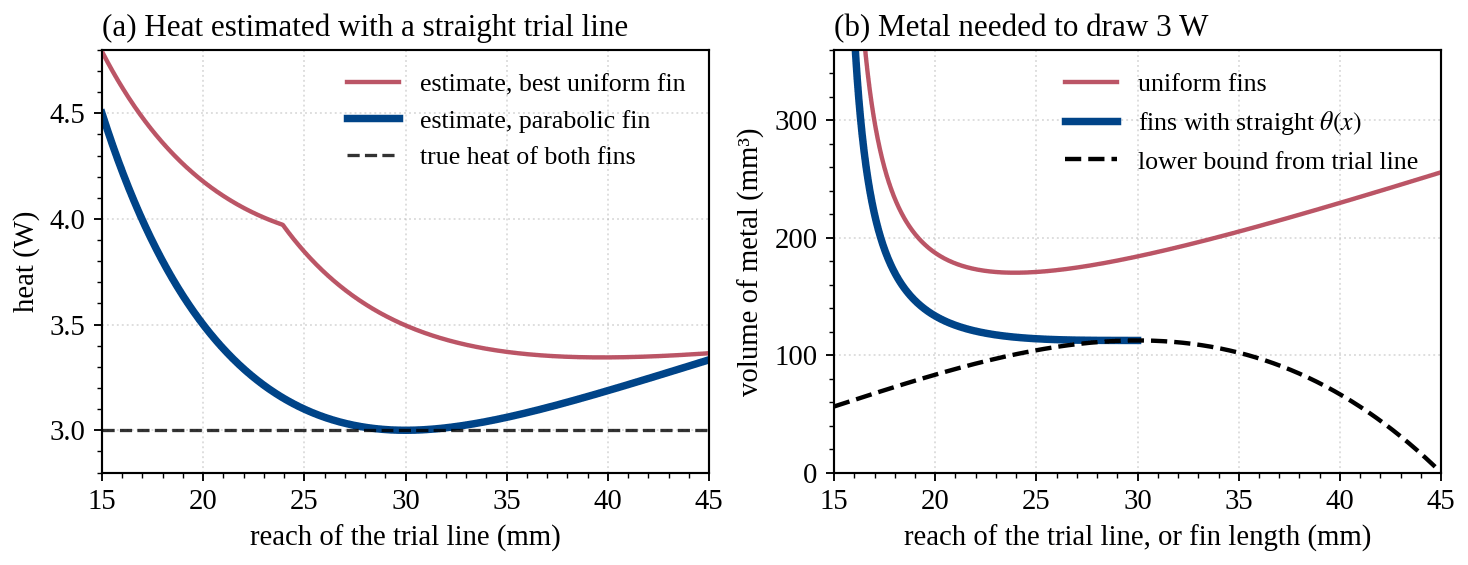

The salmon curve in (a) has a corner; the blue one has none. Both fins are thin-fin models with constant heat transfer and no loss at the tip, and both truly draw 3 W. The estimate for each is

$$Q[\phi]=\frac{w}{\theta_b}\int_0^\ell\left(kt\,\phi'^2+2h\phi^2\right)dx,$$

with $\phi$ falling linearly from the base excess $\theta_b$ to zero at reach $a$, and staying zero beyond. Here $w$, $t$, $\ell$ are the fin's width, thickness and length, $k$ its conductivity, $h$ the heat transfer coefficient.

Idea: the corner is the line's end passing the fin's tip. Until then, each extra millimetre of reach brings more metal under the sloping part. Past the tip there is none left to bring in. The surface term can't make a corner, because $\phi^2$ is zero at the line's end. So the slope should jump by $kwt\theta_b/a^2$, with $t$ taken at the tip.

Quick sum for the uniform fin: $kw\theta_b=200\times0.050\times40=400$ W, $t=0.142$ mm, $a\approx24$ mm:

$$\frac{400\times0.142}{24^2}\approx0.10\ \text{W/mm}.$$

Short tangents at the corner: falling at about 0.03 W/mm just before, about 0.13 just after. It fits. It also explains the smooth blue curve, since the parabolic fin thins to nothing at its tip.

Now the setting itself. The true profile minimises $Q$, so no reach can give too little heat, and I can pick the best $a$ without knowing the answer: go to the bottom of the curve. For salmon that lies well beyond the corner, so the best line leaves the tip warm. The gap still left above the dashed line there is the price of using a straight line for a curved profile. More tuning of $a$ won't remove it.

In (b) the same inequality is solved for volume, so the rule flips: every reach gives a valid lower bound, and I want the highest. At the right edge the bound says only that the volume isn't negative. At its summit it meets the blue curve, and that fin is proved optimal within the model.